## Appendix: Lever rule for the active area at imposed mean current

When a suppressing layer breaks down on part of a cathode, the surface carries two current densities at one potential. The current balance then ties the active area to the mean current density. Below, this relation is derived for a general electrode surface, completed by a condition that sets the potential, and applied to a grating with deep trenches.

### Premises and conventions

Cathodic current densities are counted as positive, and $\eta$ is the magnitude of the cathodic overpotential, so that a larger $\eta$ means a stronger driving force. The premises are:

1. The electrode surface has total area $A$, measured along the actual surface, walls included. All of it is at the same overpotential $\eta$; potential differences in the metal and in the electrolyte are left out.
2. In an interval of $\eta$ the surface has two local states. The active state carries the density $j_a(\eta)$ and the passive state the density $j_p(\eta)$, with $j_a>j_p\ge 0$. Both functions are differentiable and increase strictly with $\eta$.
3. Each surface element is in one of the two states. The boundary lines between the states have no area.
4. The total current $I$ is imposed. Charging of the double layer is left out, so $I$ is the sum of the local reaction currents.

The mean density is $j=I/A$, and $x$ is the active area divided by $A$.

### Current balance

The total current is the integral of the local density over the surface. By premises 2 and 3 the integrand has the value $j_a$ on the area $xA$ and the value $j_p$ on the area $(1-x)A$. Hence

$$I=xA\,j_a+(1-x)A\,j_p .$$

Division by $A$ gives

$$j=x\,j_a+(1-x)\,j_p=j_p+x\,(j_a-j_p). \tag{1}$$

Since $j_a-j_p>0$, this can be solved for the active fraction:

$$\boxed{x=\frac{j-j_p}{j_a-j_p}},\qquad 1-x=\frac{j_a-j}{j_a-j_p}. \tag{2}$$

The ratio of the two areas is

$$\frac{x}{1-x}=\frac{j-j_p}{j_a-j},$$

which is the form of a lever with its fulcrum at $j$: each area is proportional to the distance of the mean from the density of the *other* state. Both fractions in (2) are non-negative if and only if $j_p\le j\le j_a$. A mean density outside this interval cannot be carried by a mixture of the two states at that potential.

### What sets the potential

The densities in (2) depend on $\eta$. At imposed current, (1) is therefore one equation for the two unknowns $x$ and $\eta$, and a second condition is needed. A measured potential supplies it directly. Two other conditions are treated here.

**Free boundary.** Let the boundary between the states move along the surface with normal speed $v(\eta)$, positive when the active region advances. Let $v$ increase strictly with $\eta$, with $v(\eta^*)=0$ and $v'(\eta^*)>0$. If $\lambda>0$ is the length of boundary per electrode area, the active area grows at the rate

$$\frac{dx}{dt}=\lambda\,v(\eta). \tag{3}$$

At rest, $v=0$ and so $\eta=\eta^*$. With $j_a^*=j_a(\eta^*)$ and $j_p^*=j_p(\eta^*)$, equation (2) becomes

$$x^*=\frac{j-j_p^*}{j_a^*-j_p^*},\qquad j_p^*<j<j_a^* . \tag{4}$$

The two densities in (4) are now fixed numbers, so the imposed mean density does fix the active area. A change of $j$ changes the area, with $dx^*/dj=1/(j_a^*-j_p^*)$, and leaves the local densities as they were.

It remains to show that this state is stable. Differentiating (1) with respect to $x$ at constant $j$ gives

$$0=(j_a-j_p)+\left[x\,j_a'+(1-x)\,j_p'\right]\frac{d\eta}{dx},$$

where primes on the densities denote derivatives with respect to $\eta$. Therefore

$$\frac{d\eta}{dx}=-\frac{j_a-j_p}{x\,j_a'+(1-x)\,j_p'} . \tag{5}$$

Let both derivatives be positive at $\eta^*$. The denominator is then positive, and $d\eta/dx<0$: when the active area grows at constant current, the overpotential falls. For a small deviation $\delta=x-x^*$, expansion of (3) to first order gives

$$\frac{d\delta}{dt}=\lambda\,v'(\eta^*)\left.\frac{d\eta}{dx}\right|_{x^*}\delta . \tag{6}$$

A dependence of $\lambda$ on $x$ adds no term at this order, because its derivative is multiplied by $v(\eta^*)=0$. The coefficient of $\delta$ in (6) is negative, so the deviation decays.

At an imposed potential different from $\eta^*$, by contrast, $v$ keeps one sign and the boundary does not come to rest by this mechanism.

**Pinned boundary.** Let the geometry hold the boundary in place, for example at the lower corners of a trench. Then $x$ is known, and (1) becomes an equation for $\eta$:

$$x\,j_a(\eta)+(1-x)\,j_p(\eta)=j .$$

The left side increases strictly with $\eta$, so there is at most one solution, and there is one whenever $j$ lies in the range of the left side. If the ratio $\rho=j_p/j_a$ at the operating potential is known, the local density follows without further knowledge of the two functions:

$$j_a=\frac{j}{x+(1-x)\rho},\qquad j_p=\rho\,j_a . \tag{7}$$

In this case the imposed current sets the local densities, and the lever rule (2) returns the area that was prescribed.

### Surfaces with relief

For a patterned electrode the current is often divided by the projected area $A_0$ instead of $A$. Define

$$j_0=\frac{I}{A_0},\qquad r=\frac{A}{A_0},\qquad a=\frac{xA}{A_0}=r\,x .$$

Here $j_0$ is the projected mean density, $r$ the area ratio, and $a$ the active area per projected area. Since $j=I/A=j_0/r$, multiplication of (2) by $r$ gives

$$a=\frac{j_0-r\,j_p}{j_a-j_p}. \tag{8}$$

The passive density is multiplied by $r$ because passive walls carry current without adding to the projected area. If $j_0$ is inserted in (2) in place of $j$, the result is

$$\frac{j_0-j_p}{j_a-j_p}=a+\frac{(r-1)\,j_p}{j_a-j_p}, \tag{9}$$

as follows from adding and subtracting $r\,j_p$ in the numerator. For $r>1$ and $j_p>0$ this exceeds the true value $a$: current that flows to the walls is counted as active area.

For long parallel trenches of pitch $P$, opening width $w$ and depth $H$, with vertical walls and the whole surface conducting, one period has the projected width $P$. Its actual surface consists of the top, $P-w$, the bottom, $w$, and two walls, $2H$. The ends of the trenches are left out. Thus

$$r=\frac{(P-w)+w+2H}{P}=1+\frac{2H}{P}. \tag{10}$$

If the bottoms are active and the walls and tops passive, then $a=w/P$.

### Weak passive current

Solving (1) for the active density gives

$$j_a=\frac{j}{x}-\frac{1-x}{x}\,j_p ,\qquad x>0. \tag{11}$$

The simple estimate $j_a\approx j/x$ is thus too large by $(1-x)j_p/x$. Divided by the estimate itself, the excess is

$$\frac{j/x-j_a}{j/x}=(1-x)\frac{j_p}{j}\le\frac{j_p}{j}. \tag{12}$$

For $j_p\ll j$ the local active density is therefore the mean density divided by the active fraction.

In projected quantities, $j/x=(j_0/r)/(a/r)=j_0/a$, and the relative excess in (12) becomes

$$\frac{j_0/a-j_a}{j_0/a}=\frac{(r-a)\,j_p}{j_0}. \tag{13}$$

The right side is the passive current divided by the total current. A sufficient condition for the estimate $j_0/a$ is hence $r\,j_p\ll j_0$, which for $r>1$ is stricter than $j_p\ll j_0$.

### Illustration: filling a gold grating

Consider a model of a gold grating during filling, with half of its projected area open. The pitch is $P=$ 400 nm, the opening width $w=$ 200 nm, and the remaining depth at the instant considered $H=$ 2000 nm. The imposed current per projected area is $j_0=$ 20 A/m². The trench bottoms are active; the walls and tops are passive and conducting. The ratio of the passive to the active density at the operating potential is assumed to be $\rho=$ 0.005. The densities found below are results of this model.

Equation (10) gives the area ratio $r=$ 11, and the geometry gives $a=w/P=1/2$. The boundary is pinned at the lower corners, so (7) applies. With $j=j_0/r$ and $x=a/r$ it reads

$$j_a=\frac{j_0}{a+(r-a)\rho}.$$

The results are:

| Quantity | Value |
|---|---|
| Active density $j_a$ | 36.2 A/m² |
| Passive density $j_p=\rho j_a$ | 0.181 A/m² |
| Estimate $j_0/a$ | 40 A/m² |
| Passive share of the current, $(r-a)j_p/j_0$ | 9.50 % |
| Mean density on the actual surface, $j=j_0/r$ | 1.82 A/m² |
| Active fraction of the actual surface, $x=a/r$ | 0.0455 |

The lever rule (2), evaluated with the mean density on the actual surface, returns $x=$ 0.0455. Multiplied by $r$, this is $a=$ 0.500, the open half of the projected area. Inserting the projected density $j_0$ in (2) would instead give 0.550, the overestimate described by (9).

The passive density is below one hundredth of $j_0$, yet the estimate $j_0/a$ exceeds the active density by 3.80 A/m², because the passive area is 21 times the active area. With half the projected area open, the bottoms of this model grating therefore receive 1.81 times the projected mean density, compared with the factor of 2 that holds for vanishing passive current.

Neglecting the passive current in (7) turns the active density into the estimate $j_0/a$, and the figure compares the two as $\rho$ varies, for remaining depths of 100, 500 and 2000 nm. The pitch of 400 nm, the opening width of 200 nm and the projected mean density of 20 A/m² are held fixed. All three curves approach the estimate at small $\rho$, but the deeper the trench, the smaller the $\rho$ at which the active density falls visibly below it.

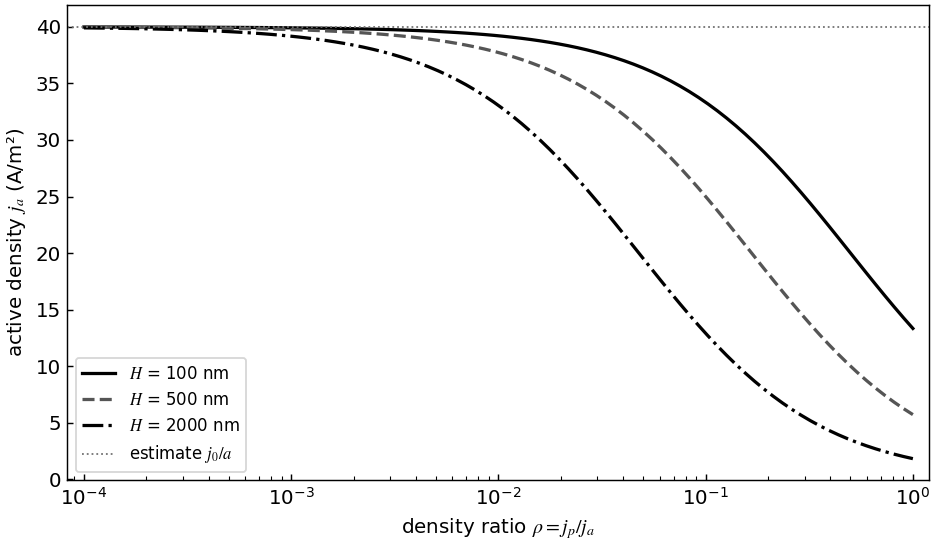

